\section*{Humidity lifetime of a nickel thin-film resistor under cracked passivation}

\subsection*{Problem}

A crack in the passivation crosses the full width of a nickel thin-film resistor of thickness $h=50$ nm. The exposed nickel is the anode of an electrolytic cell formed by adsorbed water. A test at relative humidity $x_1=0.85$ opens the resistor after $t_1=20$ days. The use condition has $x_2=0.40$ at the same temperature and bias. Here $x=p/p_0$ is the water vapour pressure divided by its saturation value.

The atomic mass of nickel is $m=58.69$ amu, so the molar mass is $M=N_\mathrm{A}m=58.69$ g/mol. The model film has an assumed density $\rho=8.9$ g/cm$^3$, an assumed charge number $z=2$ per dissolved atom and an assumed BET constant $c=50$, equal in test and use.

Find:
\begin{enumerate}
\item the corrosion current density in the test;
\item the lifetime in use;
\item the local humidity exponent at both humidities, and the lifetime in use that a power law with the test exponent would predict.
\end{enumerate}

The model premises are as follows. All anodic current dissolves nickel, uniformly over the exposed area and straight down through the film. The current density $j$ is constant at fixed humidity and proportional to the water coverage $\theta$, counted in monolayers. The factor $j/\theta$ depends on temperature and bias alone.

\subsection*{Solution}

\paragraph{1. Faraday's law.}
A unit area of film contains $\rho h/M$ moles of nickel, and each mole releases the charge $zF$. Consuming the film therefore takes the charge per area
\begin{equation}
q=\frac{zF\rho h}{M}.
\end{equation}
At constant $j$ this charge passes in the time
\begin{equation}
t=\frac{q}{j}=\frac{zF\rho h}{Mj}.
\end{equation}
With the data,
\begin{equation}
q=\frac{2\times 96.49\ \mathrm{kC/mol}\times 8.9\ \mathrm{g/cm^3}\times 50\ \mathrm{nm}}{58.69\ \mathrm{g/mol}}
=0.146\ \mathrm{C/cm^2},
\end{equation}
and the current density in the test is
\begin{equation}
j_1=\frac{q}{t_1}=\frac{0.146\ \mathrm{C/cm^2}}{20\ \mathrm{days}}=0.847\ \mathrm{mA/m^2}.
\end{equation}

\paragraph{2. Water coverage and lifetime.}
Let $s_i$ be the fraction of surface sites that carry a stack of $i$ water molecules. The BET model sets $s_1=cx\,s_0$ for the first layer and $s_i=x\,s_{i-1}$ for each higher layer, so $s_i=cx^i s_0$ for $i\ge 1$. For $0<x<1$ the geometric sums give
\begin{equation}
\theta=\frac{\sum_{i\ge1} i\,s_i}{\sum_{i\ge0}s_i}
=\frac{cx/(1-x)^2}{1+cx/(1-x)}
=\frac{cx}{(1-x)\,[1+(c-1)x]}.
\end{equation}
The two coverages are $\theta_1=6.64$ and $\theta_2=1.62$ monolayers. Since $t\propto1/j\propto1/\theta$,
\begin{equation}
t_2=t_1\,\frac{\theta_1}{\theta_2}
=20\ \mathrm{days}\times\frac{6.64}{1.62}
=82.1\ \mathrm{days}.
\end{equation}

In the limit $c\to\infty$ at fixed $x$, the coverage becomes $\theta=1/(1-x)$. The lifetime is then proportional to $1-x$:
\begin{equation}
t_2^{\infty}=t_1\,\frac{1-x_2}{1-x_1}
=20\ \mathrm{days}\times\frac{0.60}{0.15}
=80.0\ \mathrm{days}.
\end{equation}

\paragraph{3. Local humidity exponent.}
Define $n=-\,d\ln t/d\ln x$. Because $t\propto1/\theta$, this equals $d\ln\theta/d\ln x$:
\begin{equation}
n(x)=1+\frac{x}{1-x}-\frac{(c-1)x}{1+(c-1)x}
=\frac{x}{1-x}+\frac{1}{1+(c-1)x}.
\end{equation}
For $c\to\infty$ the second term vanishes, and $n=x/(1-x)$ rises without bound as $x\to1$. At the assumed $c$ the full expression gives
\begin{equation}
n(x_1)=5.69,\qquad n(x_2)=0.715.
\end{equation}

A power law that keeps the test exponent predicts
\begin{equation}
t_2^{\mathrm{pl}}=t_1\left(\frac{x_1}{x_2}\right)^{n(x_1)}
=1460\ \mathrm{days},
\end{equation}
which is 17.8 times the BET result. The direction of this error follows from
\begin{equation}
\ln\frac{t_2}{t_1}=\int_{x_2}^{x_1}\frac{n(x)}{x}\,dx .
\end{equation}
The power law replaces $n(x)$ by $n(x_1)$ in the integral. To compare the two, differentiate:
\begin{equation}
\frac{dn}{dx}=\frac{1}{(1-x)^2}-\frac{c-1}{[1+(c-1)x]^2}.
\end{equation}
For $c>2$ this is positive above
\begin{equation}
x_\mathrm{m}=\frac{\sqrt{c-1}-1}{c-1+\sqrt{c-1}}=0.107.
\end{equation}
Both humidities lie above $x_\mathrm{m}$, so $n(x)<n(x_1)$ throughout $x_2\le x<x_1$, and the power law overestimates the lifetime in use.

The power law touches the BET lifetime at the test humidity and rises further and further above it towards lower humidity. Both lifetimes are plotted on a logarithmic scale against the humidity in use, with $c=50$ and the test result $t_1=20$ days at $x_1=0.85$ held fixed.

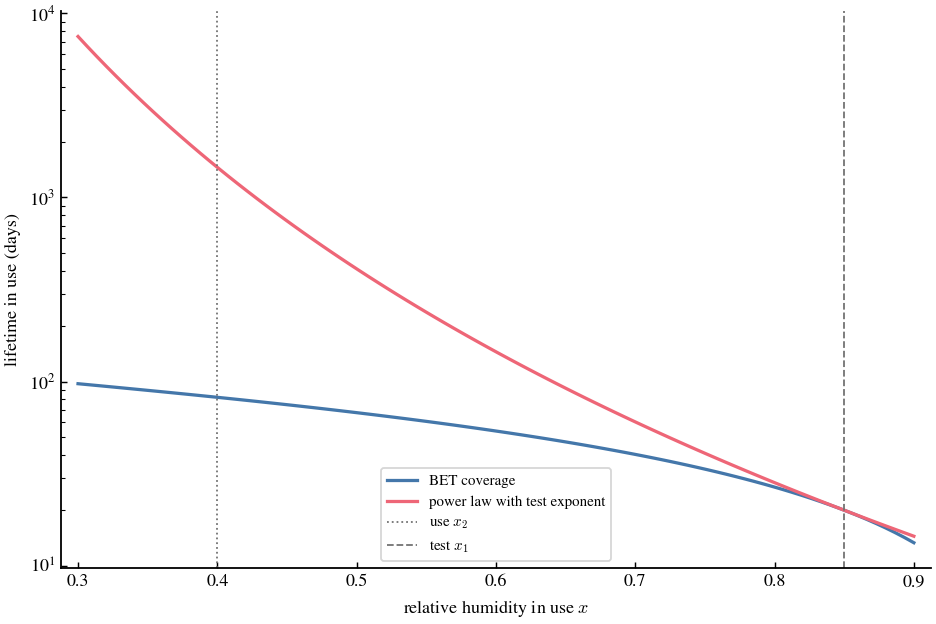

\subsection*{Answers}

For this model film, the test current density is 0.847 mA/m$^2$ and the lifetime in use is 82.1 days. The local exponent is 5.69 in the test and 0.715 in use. The single exponent that connects the two lifetimes is
\begin{equation}
\bar n=\frac{\ln(t_2/t_1)}{\ln(x_1/x_2)}=1.87,
\end{equation}
which lies between the two local values.